# Fermi-level pinning by a compensating donor–acceptor pair

**Conventions.** $E_F$ is measured from the valence-band maximum $E_V$, and $k$ is Boltzmann's constant. The formation energy of a defect $X$ in charge state $q$ is

$$E_X(E_F)=E_{tot}[X^q]-E_{tot}[\text{bulk}]-\sum_i n_i\mu_i+q(E_V+E_F)+E_{corr},$$

where $n_i$ atoms of species $i$ are added to the host ($n_i<0$ if removed), $\mu_i$ are their chemical potentials, and $E_{corr}$ is the finite-size correction of the supercell. $E_X(0)$ is the value at $E_F=0$. Hence a donor $D$ of charge $+a$ and an acceptor $A$ of charge $-b$, with $a,b>0$, have

$$E_D(E_F)=E_D(0)+aE_F,\qquad E_A(E_F)=E_A(0)-bE_F .$$

**Premises.** Defects are in equilibrium and do not interact. $E_D(0)$, $E_A(0)$ and the site densities $N_D$, $N_A$ do not depend on temperature. Each defect has one charge state and one configuration per site.

## Problem 1. Concentration from formation energy

A fraction $x$ of sites carries a defect of formation energy $E$. Find the equilibrium $x$.

**Solution.** Atoms and electrons come from reservoirs, so each defect costs $E$. With the mixing entropy in Stirling's form, the grand potential per site, relative to the defect-free crystal, is

$$g(x)=xE+kT\,[x\ln x+(1-x)\ln(1-x)].$$

Its derivative vanishes at the minimum:

$$E+kT\ln\frac{x}{1-x}=0 .$$

The second derivative, $kT/[x(1-x)]$, is positive. For $x\ll1$, $1-x$ is replaced by 1, and a site density $N$ gives

$$c=N e^{-E/kT}.$$

## Problem 2. The pinned Fermi level

The two defects outnumber free carriers, so electrons and holes are dropped from the neutrality condition. Find $E_F$.

**Solution.** Neutrality reads $a\,c_D=b\,c_A$, or

$$aN_D\,e^{-[E_D(0)+aE_F]/kT}=bN_A\,e^{-[E_A(0)-bE_F]/kT}.$$

The left side falls with $E_F$ and the right side rises, so there is at most one solution. Taking logarithms and collecting $E_F$,

$$\boxed{E_F=\frac{E_A(0)-E_D(0)+kT\ln\dfrac{aN_D}{bN_A}}{a+b}}$$

Without the logarithm this is the crossing point of the two formation-energy lines,

$$E_\times=\frac{E_A(0)-E_D(0)}{a+b}.$$

The logarithm moves the level away from the crossing at the constant rate

$$\frac{dE_F}{dT}=\frac{k}{a+b}\ln\frac{aN_D}{bN_A}.$$

## Problem 3. Concentrations and their activation energy

Find $c_D$ and $c_A$ at the pinned level, and the activation energy $-\partial\ln c/\partial(1/kT)$ at fixed chemical potentials. Evaluate a model with $a=2$, $b=1$.

**Solution.** Combine $b$ donors with $a$ acceptors. Their total charge is $ab-ab=0$, so $E_F$ cancels:

$$c_D^{\,b}\,c_A^{\,a}=N_D^{\,b}N_A^{\,a}\,e^{-[bE_D(0)+aE_A(0)]/kT}.$$

Insert $c_A=(a/b)c_D$ and take the root of order $a+b$:

$$c_D=\left(\frac ba\right)^{a/(a+b)}N_D^{\,b/(a+b)}N_A^{\,a/(a+b)}\,e^{-E^*/kT},\qquad c_A=\frac ab\,c_D,$$

$$\boxed{E^*=\frac{bE_D(0)+aE_A(0)}{a+b}}$$

The prefactors do not depend on temperature, so both concentrations have the activation energy $E^*$. It equals the common formation energy at the crossing, $E_D(0)+aE_\times$.

*Model.* Take $T=$ 1000 K and the assumed values $E_D(0)=$ −1.5 eV, $E_A(0)=$ 2.4 eV, $N_D=$ 5 × 10²² cm⁻³ and $N_A=$ 2 × 10²² cm⁻³. Then:

- crossing: $E_\times=$ 1.30 eV
- logarithmic term: 0.0462 eV
- pinned level: $E_F=$ 1.346 eV
- activation energy: $E^*=$ 1.10 eV
- concentrations: $c_D=$ 4.89 × 10¹⁶ cm⁻³ and $c_A=$ 9.78 × 10¹⁶ cm⁻³

The acceptors are twice as numerous as the donors, as neutrality requires.

The charge density of each defect, as a magnitude in units of the elementary charge, is plotted against a trial Fermi level $E_F$ for this model, with $T=$ 1000 K and the energies and site densities above held fixed. The donor curve falls and the acceptor curve rises, and they meet at the pinned level, 46.2 meV above the crossing $E_\times$ of the formation energies.

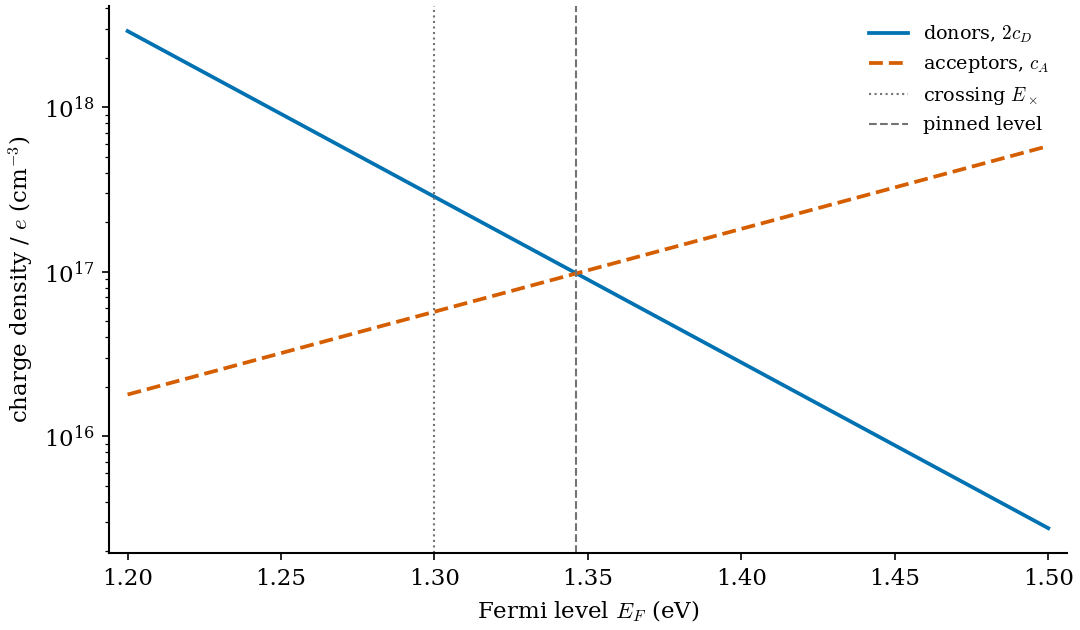

## Problem 4. Response to a chemical potential

Forming the donor adds $n_i^D$ atoms of species $i$, and forming the acceptor adds $n_i^A$. How do $E_F$ and $E^*$ respond to $\mu_i$, with the other potentials and $T$ fixed?

**Solution.** From the definition of the formation energy,

$$\frac{\partial E_D(0)}{\partial\mu_i}=-n_i^D,\qquad \frac{\partial E_A(0)}{\partial\mu_i}=-n_i^A .$$

Inserting these into the two boxed results,

$$\frac{\partial E_F}{\partial\mu_i}=\frac{n_i^D-n_i^A}{a+b},\qquad
\frac{\partial E^*}{\partial\mu_i}=-\frac{b\,n_i^D+a\,n_i^A}{a+b}.$$

A species added in equal number by both defects leaves the pinned level where it is. If that number is positive, raising its potential lowers $E^*$ and raises both concentrations.

## Problem 5. Putting the free carriers back

For $a=b=1$, find the shift of $E_F$ caused by electrons and holes. The bands are parabolic and isotropic, with masses $m_e^*$ and $m_h^*$ and gap $E_g$, and the carriers are non-degenerate.

**Solution.** The conduction-band density of states, spin included, is $\frac{1}{2\pi^2}(2m_e^*/\hbar^2)^{3/2}\sqrt{\varepsilon}$ at energy $\varepsilon$ above the band edge. Its integral with the Boltzmann factor $e^{-\varepsilon/kT}$ is

$$N_c=2\left(\frac{m_e^*kT}{2\pi\hbar^2}\right)^{3/2},$$

and $N_v$ follows with $m_h^*$. Hence

$$n=N_c e^{-(E_g-E_F)/kT},\qquad p=N_v e^{-E_F/kT}.$$

For single charges, $p$ and $c_D$ depend on $E_F$ through the same factor, and so do $n$ and $c_A$. The ratios

$$r_p=\frac{p}{c_D}=\frac{N_v}{N_D}e^{E_D(0)/kT},\qquad
r_n=\frac{n}{c_A}=\frac{N_c}{N_A}e^{[E_A(0)-E_g]/kT}$$

are therefore independent of $E_F$. Full neutrality, $c_D+p=c_A+n$, becomes $c_D(1+r_p)=c_A(1+r_n)$. This is the condition of Problem 2 with $N_D\to N_D(1+r_p)$ and $N_A\to N_A(1+r_n)$. The level shifts by

$$\delta E_F=\frac{kT}{2}\ln\frac{1+r_p}{1+r_n}.$$

Since $0\le\ln(1+r)\le r$ for $r\ge0$,

$$|\delta E_F|\le\frac{kT}{2}\max(r_p,r_n).$$

"Outnumber free carriers" thus means $r_p\ll1$ and $r_n\ll1$.

## Problem 6. Lithium on both sites of ZnO

Model lithium in ZnO by two defects: the interstitial donor $\mathrm{Li}_i^{+}$ and the substitutional acceptor $\mathrm{Li}_{Zn}^{-}$. Other defects and charge states are left out. Find how $E_F$ and $E^*$ depend on $\mu_{Li}$ and $\mu_{Zn}$. Then let the crystal be in equilibrium with solid Li₂O.

**Solution.** The donor adds one Li. The acceptor adds one Li and removes one Zn. With $\varepsilon_D$ and $\varepsilon_A$ for the parts free of chemical potentials,

$$E_D(0)=\varepsilon_D-\mu_{Li},\qquad E_A(0)=\varepsilon_A-\mu_{Li}+\mu_{Zn}.$$

Setting $a=b=1$,

$$E_F=\frac{\varepsilon_A-\varepsilon_D+\mu_{Zn}}2+\frac{kT}2\ln\frac{N_D}{N_A},\qquad
E^*=\frac{\varepsilon_A+\varepsilon_D+\mu_{Zn}}2-\mu_{Li}.$$

The lithium potential cancels from $E_F$: in this model more lithium means more donors and more acceptors in the same ratio. The zinc potential moves $E_F$ by half its own change.

Let $g$ denote the free energy per formula unit of a solid. Equilibrium with the host and with Li₂O requires

$$\mu_{Zn}+\mu_O=g_{ZnO},\qquad 2\mu_{Li}+\mu_O=g_{Li_2O}.$$

Eliminating $\mu_O$ gives $\mu_{Li}=\tfrac12(g_{Li_2O}-g_{ZnO}+\mu_{Zn})$, and therefore

$$E^*=\tfrac12\left(\varepsilon_A+\varepsilon_D+g_{ZnO}-g_{Li_2O}\right).$$

The zinc potential has dropped out. The bracket is the energy of the reaction in which one Li₂O supplies both defects and the displaced Zn joins the freed O as ZnO. At Li₂O saturation and fixed $T$, a change of $\mu_{Zn}$ therefore moves the Fermi level but leaves both defect concentrations unchanged.

## Problem 7. Numbers for the lithium pair

Evaluate the model at $T=$ 900 K for three reservoirs:

- **R1:** Li₂O-saturated reference, with assumed $E_D(0)=$ −0.9 eV and $E_A(0)=$ 3.5 eV.
- **R2:** Li₂O-saturated, with $\mu_{Zn}$ lowered by an assumed 0.4 eV.
- **R3:** $\mu_{Zn}$ as in R1 and $\mu_{Li}$ as in R2, hence below Li₂O saturation.

Assume 1 interstitial site per zinc site and a hole mass of 0.8 $m_e$, with $m_e$ the free-electron mass. Compiled values for ZnO are the lattice constants $\ell_a=$ 3.25 Å and $\ell_c=$ 5.207 Å (arXiv:1206.3780), the gap 3.44 eV (Miglio 2020) and the electron mass 0.24 $m_e$ (Karazhanov 2005). The model uses them unchanged at this temperature.

**Solution.**

*Site density.* The hexagonal cell has volume $\frac{\sqrt3}{2}\ell_a^2\ell_c$ and holds two Zn, so

$$N_D=N_A=\frac{4}{\sqrt3\,\ell_a^2\ell_c},$$

which is 4.20 × 10²² cm⁻³. With equal site densities and equal charges the logarithm vanishes, and

$$E_F=\frac{E_A(0)-E_D(0)}2,\qquad E^*=\frac{E_A(0)+E_D(0)}2,\qquad c_D=c_A=N_A e^{-E^*/kT}.$$

*Reservoirs.* In R2, saturation lowers $\mu_{Li}$ by half the zinc change, 0.200 eV. The lower $\mu_{Li}$ raises $E_D(0)$ by that amount. The changes in $\mu_{Li}$ and $\mu_{Zn}$ together lower $E_A(0)$ by the same amount. In R3 the lower $\mu_{Li}$ raises both energies by that amount.

| | $E_D(0)$ (eV) | $E_A(0)$ (eV) | $E_F$ (eV) | $E^*$ (eV) | $c_D=c_A$ (cm⁻³) | $n/c_A$ |
|---|---|---|---|---|---|---|
| R1 | -0.90 | 3.50 | 2.20 | 1.30 | 2.21 × 10¹⁵ | 7.91 × 10⁻⁴ |
| R2 | -0.70 | 3.30 | 2.00 | 1.30 | 2.21 × 10¹⁵ | 6.00 × 10⁻⁵ |
| R3 | -0.70 | 3.70 | 2.20 | 1.50 | 1.67 × 10¹⁴ | 0.0104 |

*Reading the table.* From R1 to R2 the Fermi level drops by half the change in $\mu_{Zn}$, while the concentrations stay the same. From R1 to R3 the level stays, while both concentrations are multiplied by $e^{\Delta\mu_{Li}/kT}=$ 0.0759, where $\Delta\mu_{Li}<0$ is the change in $\mu_{Li}$. The total lithium concentration is $c_D+c_A$, which is 4.41 × 10¹⁵ cm⁻³ in R1 and R2.

*Checking the premises.* In all three reservoirs the occupied site fraction is below one in a million, so the dilute form applies. $E_F$ lies more than $10\,kT$ from either band edge, so the carriers are non-degenerate. The largest of the six ratios $r_p$, $r_n$ is 0.0104, the value of $r_n$ in R3. By Problem 5, free carriers shift the level by at most 0.40 meV in any of the three. In R1 the shift is −0.031 meV. The pair therefore pins the model's Fermi level at the values in the table to within that bound.